\section{Explicit time-step limit on an anisotropic chip grid}

An explicit conduction solver computes each new cell temperature from temperatures that are already known. For forward Euler with central differences, stability under grid refinement at fixed mesh ratios limits the time step to half the reciprocal of the summed diffusion rates along the three grid axes. The bound follows from the eigenvalues of the matrix that carries an error from one time level to the next.

\subsection{Premises and scheme}

The body is a rectangular block, divided into $N_x\times N_y\times N_z$ equal cells with edges $\Delta x,\Delta y,\Delta z$ and at least two cells along each axis. The premises are:
\begin{enumerate}
\item The conductivity tensor is diagonal in the grid axes, with positive components $\kappa_x,\kappa_y,\kappa_z$. These components and the heat capacity per volume $c$ are independent of position, time and temperature. The diffusivities are $a_x=\kappa_x/c$, $a_y=\kappa_y/c$ and $a_z=\kappa_z/c$.
\item Heat sources and the heat flows through the outer faces are prescribed. They do not depend on the computed temperature.
\item The time step $\Delta t$ is constant, and arithmetic is linear and exact after an initial perturbation.
\end{enumerate}

Let $T^n_{ijk}$ be the temperature of cell $(i,j,k)$ at time $n\,\Delta t$, with indexes counted from zero. The central-difference approximation for the heat flow into this cell from its neighbour at $i+1$ is
\begin{equation}
\kappa_x\,\Delta y\,\Delta z\,\frac{T^n_{i+1,jk}-T^n_{ijk}}{\Delta x}.
\end{equation}
The other five faces contribute corresponding terms. Forward Euler equates the sum of these flows, taken at level $n$, to the stored heat $c\,\Delta x\,\Delta y\,\Delta z\,(T^{n+1}_{ijk}-T^n_{ijk})/\Delta t$. Division by $c\,\Delta x\,\Delta y\,\Delta z$ and multiplication by $\Delta t$ give, for an interior cell,
\begin{align}
T^{n+1}_{ijk}=T^n_{ijk}
&+r_x\left(T^n_{i+1,jk}-2T^n_{ijk}+T^n_{i-1,jk}\right)\nonumber\\
&+r_y\left(T^n_{i,j+1,k}-2T^n_{ijk}+T^n_{i,j-1,k}\right)\nonumber\\
&+r_z\left(T^n_{ij,k+1}-2T^n_{ijk}+T^n_{ij,k-1}\right)
+\Delta t\,\frac{q^n_{ijk}}{c}.
\label{eq:scheme}
\end{align}
Here $q^n_{ijk}$ is the prescribed heating power per volume, and the mesh ratios are
\begin{equation}
r_x=\frac{a_x\Delta t}{\Delta x^2},\qquad
r_y=\frac{a_y\Delta t}{\Delta y^2},\qquad
r_z=\frac{a_z\Delta t}{\Delta z^2},\qquad
S=r_x+r_y+r_z .
\label{eq:ratios}
\end{equation}
At an outer face the conductive exchange with a neighbour is absent. Equation \eqref{eq:scheme} still holds there if the missing neighbour is given the temperature of the boundary cell itself, which makes the corresponding difference zero. The prescribed flow through that face is included in $q^n_{ijk}$.

\subsection{The error recurrence}

Consider two computations with the same sources and boundary flows but different initial temperatures. Let $e^n$ be the vector of their temperature differences. Subtraction of the two forms of \eqref{eq:scheme} cancels $q^n_{ijk}$. What remains is
\begin{equation}
e^{n+1}=G\,e^n,\qquad
G=I-r_xK_x-r_yK_y-r_zK_z .
\label{eq:error}
\end{equation}
The matrix $K_x$ acts on the index $i$ alone. For a one-dimensional array $v_0,\dots,v_{N-1}$, where $N$ is the number of cells along the axis, its action is
\begin{equation}
(Kv)_j=2v_j-v_{j-1}-v_{j+1},\qquad v_{-1}=v_0,\quad v_N=v_{N-1}.
\label{eq:K}
\end{equation}
The matrices $K_y$ and $K_z$ act in the same way on the other two indexes.

Stability on a given grid means that no initial error grows in the root-mean-square norm,
\begin{equation}
\|e\|^2=\frac{1}{N_xN_yN_z}\sum_{i,j,k}e_{ijk}^2,
\qquad \|e^n\|\le\|e^0\|\quad\text{for all }n\ge 0 .
\label{eq:stable}
\end{equation}

\subsection{Eigenvectors along one axis}

Try the array
\begin{equation}
v_j^{(m)}=\cos\!\left[\theta_m\left(j+\tfrac12\right)\right],\qquad
\theta_m=\frac{\pi m}{N},\qquad m=0,1,\dots,N-1 .
\label{eq:mode}
\end{equation}
It satisfies both end conditions. At the left end, $v_{-1}=\cos(-\theta_m/2)=\cos(\theta_m/2)=v_0$. At the right end,
\begin{equation}
v_N=\cos\!\left(\pi m+\tfrac{\theta_m}{2}\right)
=(-1)^m\cos\tfrac{\theta_m}{2}
=\cos\!\left(\pi m-\tfrac{\theta_m}{2}\right)=v_{N-1}.
\end{equation}
The cosine addition theorem gives $v_{j-1}+v_{j+1}=2\cos\theta_m\,v_j$. Therefore
\begin{equation}
Kv^{(m)}=\left(2-2\cos\theta_m\right)v^{(m)}
=4\sin^2\!\left(\frac{\pi m}{2N}\right)v^{(m)} .
\label{eq:eigen1}
\end{equation}
Each array is nonzero, since $v_0=\cos(\theta_m/2)$ and $0\le\theta_m/2<\pi/2$. The cosine decreases strictly on $[0,\pi]$, so the $N$ eigenvalues are distinct. Because $K$ is symmetric, eigenvectors with distinct eigenvalues are orthogonal. The $N$ arrays thus form a complete orthogonal basis.

The largest eigenvalue belongs to $m=N-1$ and equals
\begin{equation}
4\sin^2\!\left(\frac{\pi}{2}-\frac{\pi}{2N}\right)
=4\cos^2\!\left(\frac{\pi}{2N}\right).
\label{eq:top}
\end{equation}
The addition theorem also writes its eigenvector as
\begin{equation}
v_j^{(N-1)}=(-1)^j\sin\!\left[\frac{\pi}{N}\left(j+\tfrac12\right)\right].
\label{eq:alternate}
\end{equation}
The sine is positive for every cell, so this error changes sign from each cell to the next.

\subsection{Amplification on the three-dimensional grid}

Products of one eigenvector per axis are eigenvectors of all three terms in \eqref{eq:error}. There are $N_xN_yN_z$ such products. Their inner products factor into those of the separate axes, so they are orthogonal and form a complete basis. The product labelled by $(m_x,m_y,m_z)$ is multiplied at each time step by
\begin{equation}
g=1-4\left[
r_x\sin^2\!\left(\frac{\pi m_x}{2N_x}\right)+
r_y\sin^2\!\left(\frac{\pi m_y}{2N_y}\right)+
r_z\sin^2\!\left(\frac{\pi m_z}{2N_z}\right)\right].
\label{eq:g}
\end{equation}
Let $b_{\mathbf m}$ be the coefficients of $e^0$ in the basis after each product has been scaled to unit norm. Orthogonality then gives
\begin{equation}
\|e^n\|^2=\sum_{\mathbf m}|g_{\mathbf m}|^{2n}\,b_{\mathbf m}^2 .
\label{eq:parseval}
\end{equation}
If every $|g_{\mathbf m}|\le1$, the right side is at most $\|e^0\|^2$. If one factor has $|g_{\mathbf m}|>1$, an initial error consisting of that mode grows. Stability is therefore equivalent to $|g_{\mathbf m}|\le1$ for every mode.

The bracket in \eqref{eq:g} is nonnegative, which gives $g\le1$ for any positive step. The remaining requirement is $g\ge-1$. Each term of the bracket is largest at the highest index of its axis, and the three indexes can be chosen independently. The smallest factor is consequently
\begin{equation}
g_{\min}=1-4\left[
r_x\cos^2\!\left(\frac{\pi}{2N_x}\right)+
r_y\cos^2\!\left(\frac{\pi}{2N_y}\right)+
r_z\cos^2\!\left(\frac{\pi}{2N_z}\right)\right].
\label{eq:gmin}
\end{equation}
The condition $g_{\min}\ge-1$ becomes
\begin{equation}
r_x\cos^2\!\left(\frac{\pi}{2N_x}\right)+
r_y\cos^2\!\left(\frac{\pi}{2N_y}\right)+
r_z\cos^2\!\left(\frac{\pi}{2N_z}\right)\le\frac12 .
\label{eq:finite}
\end{equation}
This is the necessary and sufficient condition for the given finite grid.

\subsection{The limit under grid refinement}

Now refine the grid of a fixed block by an integer factor $p$ along every axis. The cell counts become $pN_x,pN_y,pN_z$ and the spacings are divided by $p$. Let the time step be divided by $p^2$. By \eqref{eq:ratios}, the mesh ratios and their sum $S$ then stay fixed.

\emph{Sufficiency.} Each squared cosine in \eqref{eq:finite} is less than one. If $S\le1/2$, condition \eqref{eq:finite} holds for every $p$, and no grid of the family amplifies an error.

\emph{Necessity.} Suppose that $S>1/2$. As $p$ increases, the squared cosines tend to one, and the left side of \eqref{eq:finite} tends to $S$. Beyond some value of $p$ it exceeds the midpoint between $1/2$ and $S$, which is $(S+\tfrac12)/2$. Equation \eqref{eq:gmin} then yields
\begin{equation}
|g_{\min}|\ge 4\,\frac{S+\tfrac12}{2}-1=2S>1 .
\label{eq:growth}
\end{equation}
The scheme is unstable on all these finer grids. The growth up to a fixed physical time is unbounded as well: the number of steps needed to reach that time increases as $p^2$, while the factor per step is at least $2S$. A weaker definition of stability, which permits errors to grow by a bounded factor up to a fixed time, therefore leads to the same condition.

Stability on arbitrarily fine grids at fixed mesh ratios thus requires, and is ensured by,
\begin{equation}
\boxed{\;
\Delta t\left(\frac{a_x}{\Delta x^2}+\frac{a_y}{\Delta y^2}+\frac{a_z}{\Delta z^2}\right)\le\frac12
\;}
\label{eq:result}
\end{equation}

\subsection{Consequences}

The same bound controls the largest error in any single cell. Without the source term, \eqref{eq:scheme} can be regrouped for an interior cell as
\begin{align}
e^{n+1}_{ijk}=(1-2S)\,e^n_{ijk}
&+r_x\left(e^n_{i+1,jk}+e^n_{i-1,jk}\right)
+r_y\left(e^n_{i,j+1,k}+e^n_{i,j-1,k}\right)\nonumber\\
&+r_z\left(e^n_{ij,k+1}+e^n_{ij,k-1}\right).
\label{eq:average}
\end{align}
The weights add up to one. When \eqref{eq:result} holds they are all nonnegative, so the new error is a weighted average of old errors. At an outer face the weight of the missing neighbour is added to that of the cell itself, which preserves both properties. The largest absolute cell error therefore cannot increase.

Next, define the limit that each axis would impose by itself:
\begin{equation}
\tau_x=\frac{\Delta x^2}{2a_x},\qquad
\tau_y=\frac{\Delta y^2}{2a_y},\qquad
\tau_z=\frac{\Delta z^2}{2a_z}.
\end{equation}
The largest step allowed by \eqref{eq:result} satisfies
\begin{equation}
\frac{1}{\Delta t_{\max}}=\frac1{\tau_x}+\frac1{\tau_y}+\frac1{\tau_z},
\qquad
\frac{\tau_{\min}}{3}\le\Delta t_{\max}<\tau_{\min},
\label{eq:parallel}
\end{equation}
where $\tau_{\min}$ is the smallest of the three. The inequalities hold because the sum of three positive rates exceeds the largest rate and is at most three times that rate. A check of each axis separately can therefore accept an unstable step.

For equal diffusivities $a$ and cubic cells of edge $\Delta$, the limit reduces to
\begin{equation}
\Delta t_{\max}=\frac{\Delta^2}{6a}.
\label{eq:cubic}
\end{equation}
Refinement by a factor $p$ along all axes divides this step by $p^2$ and multiplies the number of cells by $p^3$. At the limiting step, the number of cell updates per simulated time interval thus grows as $p^5$.

\subsection{Numerical illustration: a metal heat spreader}

Take a model metal heat spreader with cubic cells of edge 0.2 mm and an assumed isotropic diffusivity of 1 cm$^2$/s. The grid has 60 cells along each in-plane axis and 10 through the thickness. The block therefore measures 12 mm by 12 mm by 2 mm. The heat flows through its faces are prescribed, as in the premises.

For this cell edge, equation \eqref{eq:cubic} gives 0.0667 ms as the largest step allowed by \eqref{eq:result}. The finite-grid condition \eqref{eq:finite} gives 0.0672 ms for this particular grid. The second value is larger because the squared cosines are less than one. The separate limit of one axis is 0.200 ms, three times the value from \eqref{eq:cubic}.

Compare two trial steps, each smaller than the single-axis limit:
\begin{itemize}
\item With a step of 0.06 ms, the sum of mesh ratios is $S=$ 0.450, which satisfies \eqref{eq:result}. The fastest-alternating mode is multiplied by −0.784 per step. An error of 0.1 K root mean square in this mode falls to 0.00883 K after 10 steps.
\item With a step of 0.08 ms, the sum is $S=$ 0.600, which violates \eqref{eq:result}. The factor is now −1.38 per step. The same initial error grows to 2.49 K after 10 steps.
\end{itemize}
Both factors are negative, so the error in each cell reverses sign at every step. In the second case the reversal is accompanied by growth, although the step passes the separate check on each axis. These values belong to the model with its assumed diffusivity. For that model, a time step of at most 0.0667 ms meets the stability condition \eqref{eq:result}.

The mode that alternates along all three axes reaches the stability limit $g=-1$ at about a third of the time step at which the mode alternating along a single in-plane axis does. The plot shows the factor per step $g$ of both modes against $\Delta t$, for cubic cells of edge 0.2 mm, a diffusivity of 1 cm$^2$/s and the grid of 60 by 60 by 10 cells. At the larger trial step of 0.08 ms the first factor already lies below $-1$, while the second is still positive and reaches $-1$ only near 0.200 ms.

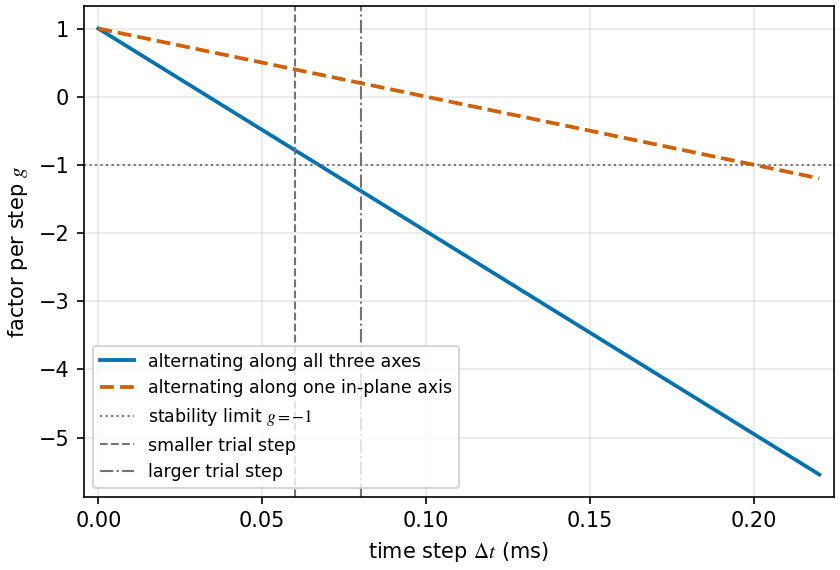

